Einstein relation in an exponential band tail: limits and scaling

Result

Let n be the total electron density, free plus trapped, and let μ and D be the effective mobility and diffusion coefficient that refer to n. In a homogeneous semiconductor at uniform temperature T

D/μ = n / (e dn/dE_F).

If an exponential tail of width kT₀ dominates both n and dn/dE_F, T < T₀, and the Fermi level lies so deep that Δ(1/kT − 1/kT₀) ≫ 1, with Δ its depth below the band edge, this becomes D/μ = kT₀/e. If carriers with Boltzmann occupation above the band edge dominate both, it is kT/e. This page derives the two limits, their leading corrections and the crossovers between them.

Conventions: e > 0, F is the electric field along z, E_c is the edge between tail and band, and Δ = E_c − E_F > 0 is the depth of the Fermi level.

Where the relation comes from

The electron current density is j = eμnF + eD dn/dz. In equilibrium j = 0 and E_F is flat, while the band edge tilts as dE_c/dz = eF. The density depends on position through E_F − E_c alone, so dn/dz = −eF dn/dE_F. Inserting this into j = 0 gives the relation above.

Dimensional analysis

The model has a tail density of states (N_t/kT₀) exp[(E − E_c)/kT₀] below E_c and a band density N_c exp(−Δ/kT). A common factor in all densities cancels in n/(dn/dE_F). Hence eD/(μkT) = η depends on three pure numbers:

a = T/T₀ (temperature against tail width)
x = Δ/kT (depth of the Fermi level)
r = N_c/N_t (band weight against tail weight)

The density for a deep Fermi level

With y = (E_c − E)/kT, the trapped density is

n_t/N_t = a ∫₀^∞ exp(−ay) / [1 + exp(x − y)] dy.

Take a < 1 first. Extending the integral to y = −∞ gives A exp(−ax), with A = πa/sin(πa). The added piece, y < 0, must be subtracted. There the occupation is exp(y − x) to first order in exp(−x), and the piece equals [a/(1 − a)] exp(−x). Adding the band carriers gives

n/N_t = A exp(−ax) + B exp(−x), B = r − a/(1 − a).

Terms of order exp(−2x) are dropped here and below. The form continues analytically to 0 < a < 2, with the limit taken at a = 1. Differentiation with respect to E_F gives

η = (A + Bq)/(aA + Bq), q = exp[−(1 − a)x] = exp(−Δ/ε), 1/ε = 1/kT − 1/kT₀.

For T < T₀, ε is the increase in Δ that lowers q by the factor exp(−1).

Regimes and leading corrections

1. Deep Fermi level, T < T₀. Here q → 0, and expansion to first order in q gives

D/μ ≈ (kT₀/e) {1 + (q/A) [1 − r(T₀/T − 1)]}.

The correction changes sign at r = T/(T₀ − T). For smaller r the ratio approaches kT₀/e from above, because the tail's cutoff at E_c removes more density than the band adds. For larger r it approaches from below.

2. Low temperature, fixed Δ and r. The factor A = 1 + π²a²/6 + … multiplies the tail density and its derivative alike, so it cancels in the limiting ratio. No power-law correction in T remains: the deviation from kT₀/e vanishes as (1 − r/a) exp(−Δ/ε), apart from factors that tend to 1.

3. Small and large r, T < T₀. For r → 0 the correction in regime 1 tends to +q/A. For r → ∞ at fixed x the band wins, and

η ≈ 1 + (1 − a)A/(rq).

4. High temperature, T₀ < T < 2T₀. Now q grows with depth. If (a − 1)x ≫ 1 and (2 − a)x ≫ 1, the result is

η ≈ 1 + (1 − a)A/(Bq), B = r + a/(a − 1).

Both A and 1 − a are negative, so η approaches 1 from above as x grows.

Crossover in depth

Take T < T₀ and B > aA. The two terms of n contribute equally to dn/dE_F when Bq = aA, that is at

Δ* = ε ln[B/(aA)].

With s = (Δ − Δ*)/ε the ratio becomes

D/μ = (kT₀/e)/[1 + exp(−s)] + (kT/e)/[1 + exp(s)].

This is a weighted mean of the two limits. At Δ* it lies midway between them, and the crossover has the width ε in energy. The formula applies at depths Δ ≫ kT, and so at Δ* itself if Δ* ≫ kT.

Crossover in temperature

At T = T₀ the poles of A and B cancel, which leaves n = N_t (x + r) exp(−x) and

η = (x + r)/(x + r − 1).

The excess over 1 falls as 1/x, more slowly than any exponential. Around T₀, for large x at fixed r and fixed (1 − a)x,

η − 1 ≈ (1 − a)/{1 − exp[−(1 − a)x]}.

The crossover therefore spans |1 − T/T₀| of order kT/Δ: a deeper Fermi level makes it sharper.

Scaling with density

Suppose trapped electrons do not move and band electrons have mobility μ₀. Then μn = μ₀n_c, where n_c is the band density. Band electrons obey D₀ = μ₀kT/e, and D = D₀ dn_c/dn reproduces the general relation. The value kT₀/e thus belongs to the total density, not to the mobile electrons taken alone.

For T < T₀ and a deep Fermi level, n ≈ A N_t exp(−Δ/kT₀), so

μ/μ₀ ≈ [N_c/(A N_t)] [n/(A N_t)]^(T₀/T − 1).

D follows the same power of n, since D/μ is constant in this limit.

Numbers for a model of hydrogenated amorphous silicon at 200 K

The conduction-band tail has an assumed width kT₀ = 25 meV, so T₀ = 290 K. The band density parameter is an assumed N_c = 5 × 10¹⁹ cm⁻³. Two assumed tail weights show both signs of the correction to kT₀/e: a strong tail with N_t = 10²⁰ cm⁻³ and a weak tail with N_t = 10¹⁸ cm⁻³. All results below are the model's.

The scales are a = 0.689, A = 2.62 and ε = 55.5 meV. The two limits are kT/e = 17.2 mV and kT₀/e = 25 mV. The two-term formula gives D/μ:

Δ = 0.1 eV: strong tail 26.4 mV, weak tail 18.7 mV
Δ = 0.2 eV: strong tail 25.2 mV, weak tail 21.7 mV
Δ = 0.4 eV: strong tail 25.01 mV, weak tail 24.85 mV

The strong tail has B = −1.72 and approaches kT₀/e from above. The weak tail has B = 47.8 and approaches it from below. Its crossover lies at Δ* = 182 meV, or 10.6 kT, where the total density is 3.06 × 10¹⁵ cm⁻³.

The strong tail is compared with the weak tail through D/μ from the two-term formula, plotted against Δ at T = 200 K, kT₀ = 25 meV and N_c = 5 × 10¹⁹ cm⁻³. With increasing depth the strong-tail curve falls towards kT₀/e, while the weak-tail curve rises towards it and passes midway between the two limits at Δ*.

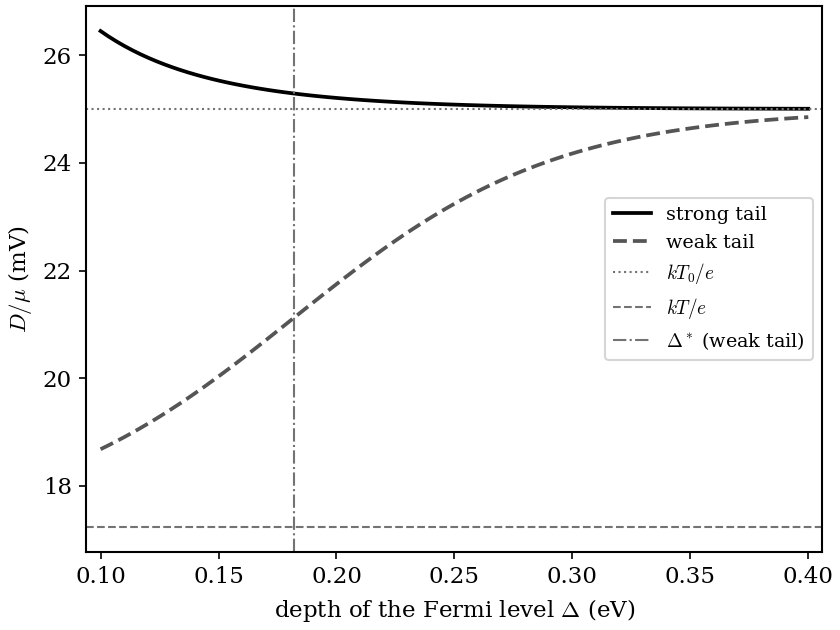

For the strong tail at Δ = 0.2 eV, the immobile-trap assumption gives μ/μ₀ = 0.00530. Warming the same model to T₀, with N_c, N_t and Δ held fixed, gives D/μ = 28.3 mV. This exceeds kT₀/e through the 1/x term of the temperature crossover.